WILSON PLOT: ABSOLUTE SCALE AND OVERALL B

Problem

The X-ray intensities I(h) of a crystal are known up to a scale factor K, and its atoms share one displacement parameter B. Find the relation that gives K and B from mean intensities, without phases, and define a structure factor of unit mean square. Do this (a) by averaging over random atomic positions and (b) from the Patterson function of one fixed structure. (c) State what each route assumes. (d) Apply the result to a model silicon nitride.

Conventions

A reflection is a reciprocal-lattice vector h with indices (h₁, h₂, h₃), defined so that its scalar product with each lattice translation is an integer. Bragg's law gives |h| = 2s, where s = sin θ/λ, 2θ is the scattering angle and λ the wavelength. The cell is primitive and holds N atoms on fully occupied sites rⱼ. An atom at rest has a real, positive, spherically symmetric form factor f⁰ⱼ(s), in electron units.

Each atom has an isotropic Gaussian displacement with mean square U along any one direction. The Bragg amplitude contains the mean of the phase factor over the component v of this displacement along h:

(2πU)^(−1/2) ∫ exp(−v²/(2U)) exp(2πi|h|v) dv = exp(−2π²U|h|²) = exp(−Bs²),

with B = 8π²U. The structure factor is therefore

F(h) = Σⱼ fⱼ exp(2πi h·rⱼ),  fⱼ = f⁰ⱼ exp(−Bs²).  (1)

Scattering is kinematic, and the intensities have been corrected for Lorentz, polarization and absorption factors, so that

I(h) = K|F(h)|².  (2)

Two sums over the N atoms are needed:

S₀(s) = Σⱼ (f⁰ⱼ)²,  S(s) = Σⱼ fⱼ² = S₀ exp(−2Bs²).  (3)

The space group has g operations r → Rr + t, counted modulo lattice translations. All atoms are in general positions, so N = gn with n independent atoms. Note that h·(Rr) = (Rᵀh)·r, where Rᵀ is the transpose of R. The operations with Rᵀh = h form a subgroup H, and its order is the factor ε of the reflection.

An operation of H permutes the atoms, so inserting it in (1) gives F(h) = exp(2πi h·t)F(h). Hence F(h) vanishes unless h·t is an integer for each operation of H. A reflection that meets this condition is called allowed; the others are systematically absent.

Result to be derived

For allowed reflections with h ≠ 0,

⟨|F|²⟩ = εS,  (4)

ln[⟨I/ε⟩/S₀] = ln K − 2B sin²θ/λ²,  (5)

E(h) = F(h)/(εS)^(1/2) has ⟨|E|²⟩ = 1.  (6)

The sum S in (4) and (6) contains the displacement factor, while S₀ in (5) does not. Each route specifies its own meaning of the brackets.

(a) Route A: random positions, fixed reflection

Step A1. The ensemble. The n independent atoms are placed independently of one another, each with uniform probability over the cell, and symmetry generates the rest. Brackets denote the mean over these placements. For a reciprocal-lattice vector p, the mean of exp(2πi p·r) is a product of three integrals over fractional coordinates, each of the form ∫₀¹ exp(2πi p₁x) dx with an integer p₁. Thus

⟨exp(2πi p·r)⟩ = 1 for p = 0, and 0 for p ≠ 0.  (7)

Step A2. One set of equivalent atoms. Collect in (1) the g images of each independent atom a:

F(h) = Σₐ fₐTₐ,  Tₐ = Σ exp[2πi h·(Rrₐ + t)],

where the second sum runs over the g operations. Divide these into g/ε cosets, each consisting of one operation (Rₘ, tₘ) followed by the ε members of H. A member of H changes h·r by h·t, which is an integer for an allowed reflection. The ε terms of a coset are therefore equal, and

Tₐ = ε Σₘ exp(2πi h·tₘ) exp[2πi (Rₘᵀh)·rₐ],  (8)

with g/ε terms. The vectors Rₘᵀh are nonzero. They are also distinct, because two operations that give the same vector belong to the same coset.

By (7), each term of (8) has zero mean, so ⟨Tₐ⟩ = 0. In |Tₐ|² the product of two different terms contains the nonzero difference of two vectors Rₘᵀh and also has zero mean. The g/ε diagonal products contribute ε² each:

⟨|Tₐ|²⟩ = ε²(g/ε) = εg.  (9)

Step A3. All atoms. For different independent atoms a and b, independence gives ⟨TₐT_b*⟩ = ⟨Tₐ⟩⟨T_b*⟩ = 0, where the star denotes the complex conjugate. Hence

⟨|F|²⟩ = Σₐ fₐ²⟨|Tₐ|²⟩ = εg Σₐ fₐ² = εS,

since each independent atom occurs g times in the cell. This is (4), and division by εS gives (6).

Step A4. The straight line. Equations (2), (3) and (4) give

⟨I/ε⟩ = K S₀(s) exp(−2Bs²).

The right side is the same for all allowed reflections at a given s, whatever their direction or ε. They may therefore be pooled in a shell, taken thin enough to be assigned a single s. Dividing by S₀ and taking the logarithm gives (5). The plot of ln[⟨I/ε⟩/S₀] against s² is the Wilson plot: its intercept is ln K and its slope is −2B. The logarithm is taken after the average.

Step A5. From the ensemble to one crystal. A single crystal is one member of the ensemble, so its shell mean scatters about the ensemble mean. Take space group P1, where g = ε = 1, and put cⱼ = fⱼ/S^(1/2), so that Σⱼ cⱼ² = 1. Then

|E(h)|² − 1 = Σ(j≠k) cⱼcₖ exp[2πi h·(rⱼ − rₖ)].

Multiply this by the corresponding sum for a reflection h′. By (7), a product of two terms has zero mean unless each position cancels from the exponent, which requires the same pair of atoms and h′ = ±h. Intensities of reflections that are neither equal nor opposite are thus uncorrelated. For h′ = h the term (j, k) pairs with (k, j), and

⟨(|E|² − 1)²⟩ = Σ(j≠k) cⱼ²cₖ² = 1 − Σⱼ cⱼ⁴.  (10)

In P1 the mean of |E|² over M reflections, with each Friedel pair counted once, therefore has a standard deviation below M^(−1/2).

Check of (9). In P2₁/c the g = 4 equivalent positions are (x, y, z), (−x, y + 1/2, 1/2 − z), (−x, −y, −z) and (x, 1/2 − y, z + 1/2). Adding their phase factors gives

T = 4 cos{2π[h₁x + h₃z − (h₂ + h₃)/4]} cos{2π[h₂y + (h₂ + h₃)/4]}.

For a general reflection each squared cosine averages to 1/2, so ⟨T²⟩ = 4 = g. For (h₁, 0, h₃) the glide plane makes ε = 2. The second cosine is then zero for odd h₃, which is the absence, and ±1 for even h₃, which gives ⟨T²⟩ = 8 = 2g. The screw axis acts in the same way on (0, h₂, 0), with odd h₂ absent.

(b) Route B: fixed structure, Patterson origin peak

The positions are now fixed, and the average runs over reflections. The form factors are taken to have a common shape, f⁰ⱼ = Zⱼφ(s), where Zⱼ is the atomic number and φ(0) = 1.

Step B1. A family of reflections. Take the subgroup H of some allowed reflection, and let ε denote its order throughout this route. The vectors left unchanged by all its matrices form a subspace Π of dimension D. This is the whole space (D = 3, ε = 1), a lattice plane (D = 2) or a lattice row (D = 1).

Let Λ be the set of reciprocal-lattice points in Π for which h·t is an integer throughout H. Sums and differences of such points obey the same condition, so Λ is a lattice. An operation of H applied ε times is a lattice translation, so εh·t is an integer for each reciprocal-lattice point h in Π. Thus εh belongs to Λ, and Λ has dimension D. Let Γ be the lattice of vectors L in Π with h·L an integer for all h in Λ, and let Ω be the volume, area or length of its cell.

Step B2. Projection. For h in Λ the phase h·rⱼ equals h·xⱼ, where xⱼ is the projection of rⱼ on Π. Atoms related by H have phases that differ by integers for all h in Λ, so their projections coincide modulo Γ. The projected structure thus has N/ε atoms, each with scattering factor εfⱼ. The sum of their squared scattering factors is

ε²(S/ε) = εS.

Define E = F/(εS)^(1/2); its mean square is still to be found. With j and k now labelling projected atoms,

E(h) = Σⱼ cⱼ exp(2πi h·xⱼ),  cⱼ = εfⱼ/(εS)^(1/2),  Σⱼ cⱼ² = 1.

Both φ(s) and exp(−Bs²) cancel from cⱼ, which is therefore a constant. Squaring gives

|E(h)|² = Σⱼ Σₖ cⱼcₖ exp[2πi h·(xⱼ − xₖ)].  (11)

These are the Fourier coefficients of the Patterson function, or autocorrelation, of a structure of point atoms. It has a peak of weight cⱼcₖ at each vector u = xⱼ − xₖ + L. The terms with j = k and L = 0 form the origin peak, of weight 1.

Step B3. A window in reciprocal space. Choose a centre q₀ in Π and a width σ, and define for any quantity X

w(h) = exp(−|h − q₀|²/(2σ²)),  ⟨X⟩ = Σ w(h)X(h) / Σ w(h),

with both sums over Λ. For a smooth, rapidly decreasing function G, Poisson's summation formula states that the sum of G(h) over Λ equals Ω times the sum over Γ of the integrals ∫ G(q) exp(2πi q·L) dq, taken over Π. Apply it to G(q) = w(q) exp(2πi q·x). The integral is a product of D Gaussian integrals, and

Σ w(h) exp(2πi h·x) = C Σ(L) exp[2πi q₀·(x + L)] exp(−2π²σ²|x + L|²),  (12)

where C = Ω(2πσ²)^(D/2). Averaging over a width σ in reciprocal space thus weights each Patterson peak by a Gaussian of its distance from the origin.

Step B4. Isolating the origin peak. Put x = 0 in (12), and then insert (11) term by term. The imaginary parts cancel between u and −u, leaving

Σ w = C(1 + ρ₀),  Σ w|E|² = C(1 + ρ₀ + ρ₁),

ρ₀ = Σ(L≠0) cos(2π q₀·L) exp(−2π²σ²|L|²),

ρ₁ = Σ(j≠k) Σ(L) cⱼcₖ cos(2π q₀·u) exp(−2π²σ²|u|²).

The ratio of the two sums is

⟨|E|²⟩ = 1 + ρ₁/(1 + ρ₀).  (13)

Let d be the shortest distance between projected atoms, lattice translates included, and suppose d > 0. Each Gaussian factor in ρ₀ and ρ₁ is at most exp(−2π²σ²d²), and both convergent sums tend to zero as σ grows. Call the origin peak resolved when the moduli of their terms add up to much less than 1. In that limit (13) becomes ⟨|E|²⟩ = 1, which is (6). Equivalently ⟨|F|²/S⟩ = ε, which is (4) with each reflection referred to its own value of S.

Step B5. Scale and B. From the data and the form factors at rest, form

Y(h) = I(h)/(εS₀) = K|E(h)|² exp(−B|h|²/2),

where 2s² = |h|²/2 has been used. With γ = 1 + Bσ², completing the square gives

|h − q₀|²/(2σ²) + B|h|²/2 = γ|h − q₀/γ|²/(2σ²) + B|q₀|²/(2γ).

The window multiplied by the displacement factor is therefore another Gaussian window, with centre q₀/γ, width σ/√γ and height exp(−2Bs₀²/γ), where s₀ = |q₀|/2. Step B4 applies to it with C replaced by Cγ^(−D/2). If primes mark the remainders for this new window,

⟨Y⟩ = K γ^(−D/2) exp(−2Bs₀²/γ) (1 + ρ₀′ + ρ₁′)/(1 + ρ₀).

When the origin peak is resolved for both windows, this reduces to

ln⟨Y⟩ = ln K − (D/2) ln γ − 2Bs₀²/γ.  (14)

The direction of q₀ has dropped out, so windows at equal s₀ may be pooled into a shell. For Bσ² → 0 we have γ → 1 and

ln⟨I/(εS₀)⟩ = ln K − 2Bs₀².

This is (5), with the division by S₀ made before averaging; the order is immaterial where S₀ is constant over the reflections averaged. At finite σ, (14) is still a straight line in s₀². Its slope is m = −2B/γ, from which B = −m/(2 + mσ²).

Check of (13) and (14). Take a test structure whose parameters are all assumed. It has a twofold screw axis along a cell edge of 16 Å and B = 0.4 Å². Three independent atoms with Z = 14, 7 and 7 lie at fractional heights 0, 0.13 and 0.31. The family (0, h₂, 0) with even h₂ has D = 1 and ε = 2, and its shortest projected distance is d = 2.08 Å. Choose σ = 0.3 Å⁻¹ and |q₀| = 1.2 Å⁻¹, so that exp(−2π²σ²d²) = 4.6 × 10⁻⁴.

Direct summation over the reflections gives ⟨|F|²/S⟩ = 1.99939. The Patterson sums in (13), multiplied by ε, give 1.99939. Direct summation also gives ⟨Y⟩/K = 0.7438, compared with 0.7440 from (14) and 0.7498 from its limit γ = 1.

(c) What each route assumes

Both routes use (1) to (3): kinematic intensities on one scale, known real and spherical form factors, full occupancy, and one isotropic B. Both count ε in a primitive cell with all atoms in general positions. That premise enters Route A through N = gn, and Route B through the merging of ε atoms at each projected site.

Route A assumes a probability law: the independent atoms are uniformly distributed and mutually independent. Uniformity gives (7) and (9), and independence removes the cross terms in Step A3. The result is an ensemble mean for each single reflection. Its use for one crystal requires thin shells whose means represent the ensemble, with the scatter given by (10) in P1.

Route A needs no minimum distance and no common shape of the form factors. Steps A1 to A3 do not use the common B either. With individual values Bⱼ, the right side of (5) becomes

ln K + ln[Σⱼ pⱼ exp(−2Bⱼs²)],  pⱼ = (f⁰ⱼ)²/S₀.

Since Σⱼ pⱼ = 1 at each s, the derivatives of the pⱼ cancel at s = 0, and the initial slope against s² is −2Σⱼ pⱼ(0)Bⱼ. The overall B read from that slope is a mean weighted by the squared form factors.

Route B assumes no probability law. It assumes a common shape of the form factors, which makes the cⱼ constant, and a resolved origin peak, which is a geometric property of the structure and the window. If two projected atoms coincide without being related by H, they add 2cⱼcₖ to ρ₁, and no choice of σ removes this term.

Route B gives (14) when the origin peak is resolved for both windows of Step B5. To pass from (14) to (5), it also takes the limit Bσ² → 0, in which γ → 1.

Finally, the sums of Route B cover all of Λ, including h = 0 and points whose subgroup is larger than H. Suppose these points carry a fraction η of the weight and have mean μ₁, while the whole family has mean μ. The remaining points then have mean μ + η(μ − μ₁)/(1 − η). Leaving the special points out requires the second term to be small compared with μ.

(d) Application to a model silicon nitride

Assume a model crystal in P2₁/c with one Si₃N₄ unit in general positions, so that the cell holds Si₁₂N₁₆. Assume also the form factors f⁰ = Zφ(s), with φ = 1/[1 + (s/κ)²] and κ = 0.4 Å⁻¹. With Z = 14 for Si and 7 for N,

S₀ = 3136 φ².

The thin-shell means of I/ε below are made-up readings in arbitrary units, and the results belong to this model. The last column is the ordinate of (5), y = ln[⟨I/ε⟩/S₀].

s (Å⁻¹)    s² (Å⁻²)    ⟨I/ε⟩    S₀    y
0.3    0.09    3020    1284.5    0.855
0.5    0.25    965    477.6    0.703
0.7    0.49    324    190.0    0.534
0.9    0.81    111    85.3    0.263

Put x = s², and let x̄ and ȳ be the means over the four shells. Least squares with equal weights gives the slope and intercept

m = Σ(x − x̄)y / Σ(x − x̄)² = -0.809 Å²,

ln K = ȳ − m x̄ = 0.920.

By (5),

B = −m/2 = 0.405 Å²,  K = 2.51.

The root-mean-square displacement along one direction is [B/(8π²)]^(1/2) = 0.0716 Å. Amplitudes are put on the absolute scale by |F| = (I/K)^(1/2) = 0.631 √I.

A straight line falling from ln K = 0.920 at s² = 0, with slope −2B = -0.809 Å², passes close to all four shell means in the Wilson plot of the model, drawn for κ = 0.4 Å⁻¹. Atoms at rest would give the horizontal line at ln K, and the gap 2Bs² between the two lines is the effect of the displacements.

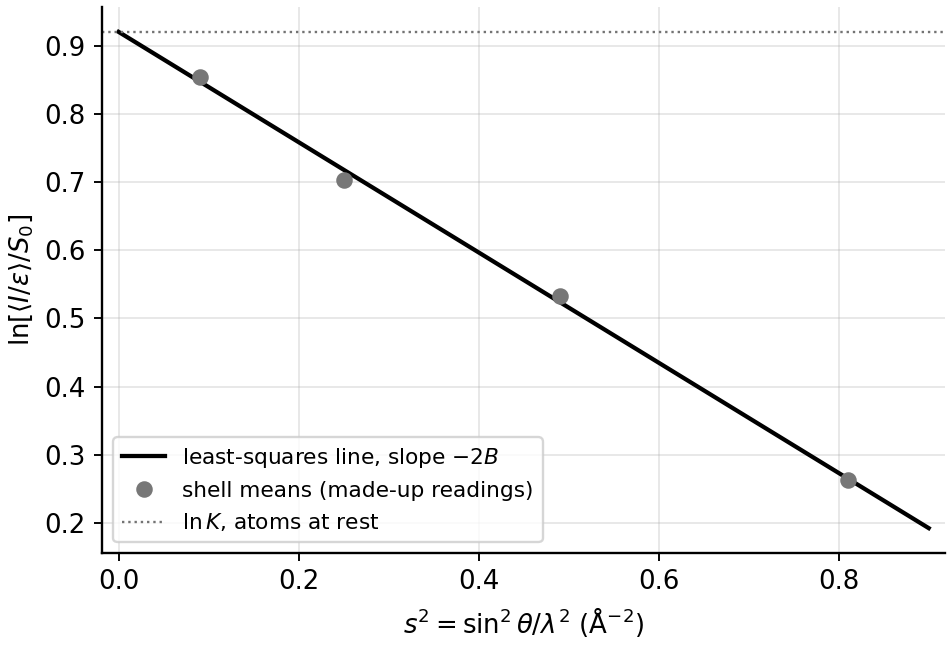

The normalized intensities follow from (2), (3) and (6):

|E|² = I/[εK S₀ exp(−2Bs²)].

Their means in the four shells are 1.007, 0.985, 1.010 and 0.998.

As a single reflection, take an allowed (h₁, 0, h₃) at s = 0.5 Å⁻¹ with a made-up reading I = 4000. The glide plane gives it ε = 2. Its absolute amplitude is |F| = 39.9 electrons, and its normalized amplitude is |E| = 1.43.